\section*{Mass dispersity of a statistically protected molecular-glass resist}

The molecular-glass resist treated here has one core of mass $M_0$ with $m$ equivalent phenol sites. Protecting a site turns its OH group into an acetal and raises the molecular mass by $d$. If each site is protected at random with probability $x$, the product is a mixture of molecules of different mass. The problems below derive its dispersity,
\begin{equation}
D=\frac{M_w}{M_n}=1+\frac{m\,x(1-x)\,d^2}{(M_0+m x d)^2},
\label{result}
\end{equation}
and apply it to a hexaphenol core with half of its sites protected.

\paragraph{Conventions.} Masses are per molecule, in unified atomic mass units (u). Every species is given the mass that follows from average atomic masses, so the isotopic spread within a species is not counted. The number fraction of molecules with $k$ protected sites is $p_k$, and their mass is $M_k$. Angle brackets denote number averages, $\langle f\rangle=\sum_k p_k f_k$. The two average masses are
\begin{equation}
M_n=\sum_{k=0}^{m}p_kM_k,\qquad
M_w=\frac{\sum_k p_kM_k^2}{\sum_k p_kM_k}.
\label{averages}
\end{equation}
The first weights each molecule equally. The second weights each molecule by its mass.

\paragraph{Premises.} All molecules have the same core. Each site is protected with the same probability $x$, independently of the other sites; Problem 6 relaxes the independence. The sample is large enough for number fractions to be set equal to probabilities, and no species is removed after the reaction. Further, $M_0>0$, $d>0$ and $0\le x\le 1$.

\subsection*{Problem 1: The ladder of masses}

The core is hexakis(4-hydroxyphenyl)benzene: a central benzene ring whose six carbon atoms each carry a 4-hydroxyphenyl arm. A phenol site is protected by adding ethyl vinyl ether,
\begin{equation}
\mathrm{ArOH+CH_2{=}CHOC_2H_5\;\longrightarrow\;ArO{-}CH(CH_3){-}OC_2H_5}.
\label{reaction}
\end{equation}
Find $M_0$, $d$ and the mass $M_k$ of a molecule with $k$ protected sites. Take the atomic masses as 12.011 u for carbon, 1.008 u for hydrogen and 15.999 u for oxygen.

\paragraph{Solution.} The central ring contributes six carbon atoms and no hydrogen, because all six positions are substituted. Each arm, $\mathrm{C_6H_4OH}$, contributes six carbon atoms, five hydrogen atoms and one oxygen atom. The core is therefore $\mathrm{C_{42}H_{30}O_6}$, with
\begin{equation}
M_0=42\,m_{\mathrm C}+30\,m_{\mathrm H}+6\,m_{\mathrm O}=630.7\ \mathrm{u}.
\end{equation}

Reaction (\ref{reaction}) is an addition without a by-product. The mass gain per site is thus the mass of the whole ether molecule, $\mathrm{C_4H_8O}$:
\begin{equation}
d=4\,m_{\mathrm C}+8\,m_{\mathrm H}+m_{\mathrm O}=72.1\ \mathrm{u}.
\end{equation}
A second count confirms this. The acetal group attached to the phenolic oxygen is $\mathrm{C_4H_9O}$, and it takes the place of one hydrogen atom. The net gain is again $\mathrm{C_4H_8O}$. Entering the mass of the attached group for $d$ would count one hydrogen atom too many at every protected site.

Each protection adds the same $d$, wherever on the core it takes place. Hence
\begin{equation}
M_k=M_0+k\,d,\qquad k=0,1,\dots,m.
\label{ladder}
\end{equation}
The possible masses form a ladder with $m+1$ equally spaced rungs. For this core $m=6$, which gives seven rungs.

\subsection*{Problem 2: How the rungs are populated}

Find the number fraction $p_k$ for a core with $m$ sites, and show that the fractions add up to one. How many protection patterns does a hexaphenol have when its sites are labelled?

\paragraph{Solution.} Label the sites $1$ to $m$ and pick one pattern with $k$ protected and $m-k$ free sites. The sites are independent, so the probabilities multiply, and this pattern has probability $x^k(1-x)^{m-k}$. The same value holds for every other pattern with $k$ protected sites.

There are $\binom{m}{k}$ ways to choose the protected sites. By equation (\ref{ladder}) all these patterns have the same mass, so they belong to the same rung and their probabilities add:
\begin{equation}
p_k=\binom{m}{k}x^k(1-x)^{m-k}.
\label{binomial}
\end{equation}
This is the binomial distribution. The binomial theorem gives its sum,
\begin{equation}
\sum_{k=0}^{m}p_k=\bigl[x+(1-x)\bigr]^m=1.
\end{equation}

Each site has two states, so a hexaphenol has $2^6=64$ labelled patterns on its seven rungs. Some patterns turn into each other when the molecule is rotated, and then they describe the same compound. This does not change $p_k$: the probability of that compound is the sum over its labelled patterns, and equation (\ref{binomial}) already contains each of them once.

\subsection*{Problem 3: Mean and variance of the protected count}

Calculate the mean $\langle k\rangle$ and the variance $\sigma_k^2=\langle k^2\rangle-\langle k\rangle^2$ of the number of protected sites per molecule.

\paragraph{Solution.} Put the fractions into a generating function and sum it with the binomial theorem:
\begin{equation}
G(z)=\sum_{k=0}^{m}p_kz^k=(1-x+xz)^m.
\label{generating}
\end{equation}
Differentiating the sum brings down a factor $k$, and a second derivative brings down $k-1$. At $z=1$ this gives
\begin{align}
G'(1)&=\langle k\rangle=m x,\label{mean}\\
G''(1)&=\langle k(k-1)\rangle=m(m-1)x^2.
\end{align}
Since $\langle k^2\rangle=\langle k(k-1)\rangle+\langle k\rangle$, the variance is
\begin{equation}
\sigma_k^2=m(m-1)x^2+m x-m^2x^2=m\,x(1-x).
\label{variance}
\end{equation}

Equation (\ref{mean}) also gives $x$ a meaning for the whole sample: it is the number of protected sites divided by the number of all sites. ``Half protected'' therefore fixes $x=1/2$, and with it the mean count $m/2$. It does not state that every molecule carries $m/2$ groups. The variance at $x=1/2$ is $m/4$, which is greater than zero.

\subsection*{Problem 4: From the count to the dispersity}

(a) Show that for any mixture the dispersity is one plus the squared relative standard deviation of the mass. (b) Derive equation (\ref{result}). (c) Find the mean number of protected sites when molecules are weighted by mass.

\paragraph{Solution.} (a) With the definitions in equation (\ref{averages}), $M_n=\langle M\rangle$ and $M_w=\langle M^2\rangle/\langle M\rangle$. The variance of the mass is $\sigma_M^2=\langle M^2\rangle-\langle M\rangle^2$, so
\begin{equation}
D=\frac{\langle M^2\rangle}{\langle M\rangle^2}=1+\frac{\sigma_M^2}{M_n^2}.
\label{general}
\end{equation}

(b) The mass is linear in $k$ by equation (\ref{ladder}). Its mean and variance are therefore
\begin{equation}
M_n=M_0+m x d,\qquad \sigma_M^2=d^2\sigma_k^2=m\,x(1-x)\,d^2.
\label{massmoments}
\end{equation}
The core mass shifts all rungs equally and drops out of the variance, but it remains in the mean. Inserting both expressions into equation (\ref{general}) gives equation (\ref{result}).

Two limits check the formula. At $x=0$ all molecules are bare cores, and at $x=1$ all are fully protected. In both cases there is one species, and the factor $x(1-x)$ gives $D=1$.

(c) The mass fraction of rung $k$ is $w_k=p_kM_k/M_n$. The mass-weighted count is
\begin{equation}
\langle k\rangle_w=\sum_k w_k k=\frac{M_0\langle k\rangle+d\langle k^2\rangle}{M_n}
=m x+\frac{m\,x(1-x)\,d}{M_n}.
\label{weightcount}
\end{equation}
In the last step $\langle k^2\rangle=\sigma_k^2+\langle k\rangle^2$ was used. For $0<x<1$ the mass-weighted count exceeds $m x$, because molecules with more protecting groups are heavier. Multiplying equation (\ref{weightcount}) by $d$ and adding $M_0$ gives $M_w=M_n+\sigma_M^2/M_n$, in agreement with part (a).

\subsection*{Problem 5: The protection level with the largest dispersity}

For fixed $m$, $M_0$ and $d$, find the value of $x$ at which $D$ is largest, and the value of $D$ there. Is it at half protection?

\paragraph{Solution.} Write $r=d/M_0$ for the mass gain per site relative to the core. Equation (\ref{result}) becomes
\begin{equation}
D-1=\frac{m r^2x(1-x)}{(1+m r x)^2}.
\label{scaled}
\end{equation}
Its derivative with respect to $x$ is
\begin{equation}
\frac{dD}{dx}=m r^2\,\frac{(1-2x)(1+m r x)-2m r x(1-x)}{(1+m r x)^3}
=m r^2\,\frac{1-(2+m r)x}{(1+m r x)^3}.
\end{equation}
The denominator is positive. The numerator falls linearly and changes sign once, from positive to negative, at
\begin{equation}
x^*=\frac{1}{2+m r}=\frac{M_0}{2M_0+m d}.
\label{xstar}
\end{equation}
This is the maximum on the whole interval. Inserting $x^*$ into equation (\ref{scaled}) gives
\begin{equation}
D_{\max}-1=\frac{m r^2}{4(1+m r)}=\frac{m d^2}{4M_0(M_0+m d)}.
\label{dmax}
\end{equation}

Since $m r>0$, the maximum lies below half protection. The variance of the count is largest at $x=1/2$, but the mean mass in the denominator rises with $x$ and moves the maximum of the ratio to a lower $x$.

\subsection*{Problem 6: What the independence of sites contributes}

Suppose that protection of one site changes the chance of protection at another. Let every pair of sites on a molecule have the same correlation coefficient $\rho$, while each site is still protected with probability $x$, where $0<x<1$ and $m\ge2$. Find the dispersity. Which values of $\rho$ belong to (i) molecules that all carry the same number of groups and (ii) a blend of bare and fully protected cores?

\paragraph{Solution.} Let $b_i=1$ if site $i$ is protected and $b_i=0$ if it is free, so that $k=\sum_i b_i$. Because $b_i^2=b_i$, each site has the variance $x-x^2=x(1-x)$. Each ordered pair of different sites has the covariance $\rho\,x(1-x)$, and there are $m(m-1)$ such pairs. The variance of the sum is
\begin{equation}
\sigma_k^2=m\,x(1-x)\bigl[1+(m-1)\rho\bigr].
\label{correlated}
\end{equation}
The mean count remains $m x$. Equation (\ref{general}) then gives
\begin{equation}
D-1=\frac{m\,x(1-x)\,d^2}{(M_0+m x d)^2}\bigl[1+(m-1)\rho\bigr].
\label{drho}
\end{equation}
For $\rho=0$ this is equation (\ref{result}).

(i) If all molecules carry the same number of groups, $\sigma_k^2=0$. This requires $\rho=-1/(m-1)$, and $D=1$. A smaller $\rho$ would make the variance negative and is impossible.

(ii) In a blend of bare and fully protected cores, all sites on a molecule are in the same state. Then $\rho=1$, the bracket equals $m$, and $D-1$ is $m$ times its value for independent sites.

A mixture of two batches fills the range between $\rho=0$ and $\rho=1$. Let a number fraction $q$ of the molecules be all-or-none and the rest be protected independently, both with the same $x$. The probability that two given sites are both protected is $q x+(1-q)x^2$. Subtracting $x^2$ leaves the covariance $q\,x(1-x)$, and so $\rho=q$.

The mean protection level is the same in all these samples. It does not determine the dispersity; the distribution of groups over the molecules is needed as well.

\subsection*{Problem 7: The half-protected hexaphenol}

Apply the results to the core and the acetal of Problem 1, with $m=6$ and $x=1/2$.

(a) Calculate $M_n$, $M_w$ and $D$. (b) List the species and state which fraction of the molecules carries exactly three acetal groups. (c) Explain why $D$ is close to one although the number of groups varies. (d) Compare $D$ with its maximum over $x$. (e) A second batch with the same core, acetal and $x$ is assigned a dispersity of 1.02. Which pair correlation follows from it?

\paragraph{Solution.} (a) The mean count is $3$ and its variance is $m/4=3/2$. Hence
\begin{align}
M_n&=M_0+3d=847.0\ \mathrm{u},\\
D&=1+\frac{3d^2}{2(M_0+3d)^2}=1.0109,\label{final}\\
M_w&=D\,M_n=856.2\ \mathrm{u}.
\end{align}

(b) At $x=1/2$ every labelled pattern has the same probability, $1/2^6$, and equation (\ref{binomial}) reduces to $p_k=\binom{6}{k}/2^6$. The species are:

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $M_k$ (u) & number fraction $p_k$ & mass fraction $w_k$\\
\hline
0 & 630.7 & 0.0156 & 0.0116\\
1 & 702.8 & 0.0938 & 0.0778\\
2 & 774.9 & 0.2344 & 0.2144\\
3 & 847.0 & 0.3125 & 0.3125\\
4 & 919.1 & 0.2344 & 0.2543\\
5 & 991.2 & 0.0938 & 0.1097\\
6 & 1063.3 & 0.0156 & 0.0196\\
\hline
\end{tabular}
\end{center}

The number fractions are symmetric about $k=3$. The mass fractions are shifted towards higher $k$, and equation (\ref{weightcount}) gives a mass-weighted count of 3.128. Fewer than one third of the molecules carry exactly three acetal groups.

(c) Divide the standard deviation of the mass by the mean mass and separate the factor that belongs to the count:
\begin{equation}
\sqrt{D-1}=\frac{\sigma_M}{M_n}=\frac{\sigma_k}{\langle k\rangle}\,\varphi,
\qquad \varphi=\frac{m x d}{M_n}.
\label{dilution}
\end{equation}
Here $\varphi$ is the share of the mean mass that protection has added. The relative spread of the count is $\sigma_k/\langle k\rangle=0.408$, and the share is $\varphi=0.255$. Their product is the relative spread of the mass, 0.104. Squaring it gives $D-1=0.0109$. The constant core mass reduces the relative spread, and the square reduces it again. A dispersity close to one thus does not show that the molecules are equally protected.

(d) Equation (\ref{xstar}) places the maximum at $x^*=0.372$, and equation (\ref{dmax}) gives $D_{\max}=1.0116$. At half protection, $D-1$ is 0.935 of its largest value for independent sites.

The comparison of $D$ with its maximum over $x$ is plotted below for independent sites, with $m=6$, $M_0=630.7$ u and $d=72.1$ u held fixed. The dispersity rises from one for bare cores to its maximum at $x^*=0.372$, is only slightly lower at half protection, and returns to one at full protection.

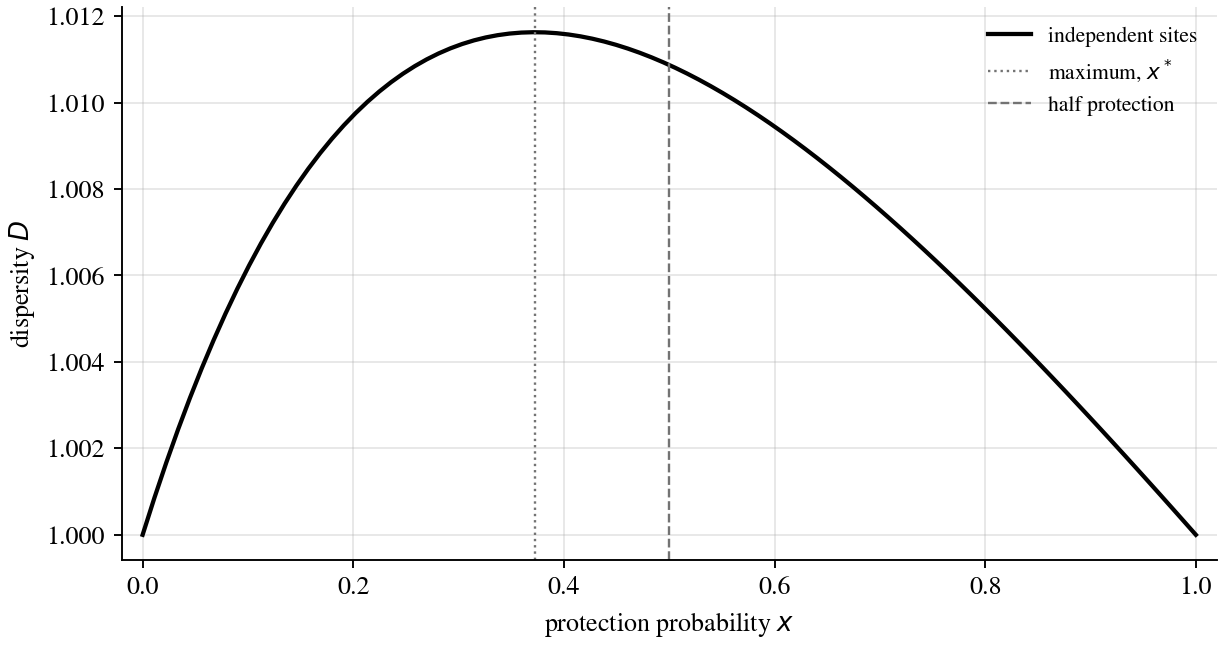

(e) Solve equation (\ref{drho}) for the correlation. With $D$ from equation (\ref{final}) for independent sites and $D'$ for the second batch,
\begin{equation}
\rho=\frac{1}{m-1}\left(\frac{D'-1}{D-1}-1\right)=0.168.
\end{equation}
The correlation is positive: in this batch, a protected site makes protection of the other sites on the same molecule more probable than $x$. For comparison, an equal-number blend of bare and fully protected cores has $\rho=1$ and a dispersity of 1.0652, at the same mean protection and the same $M_n$.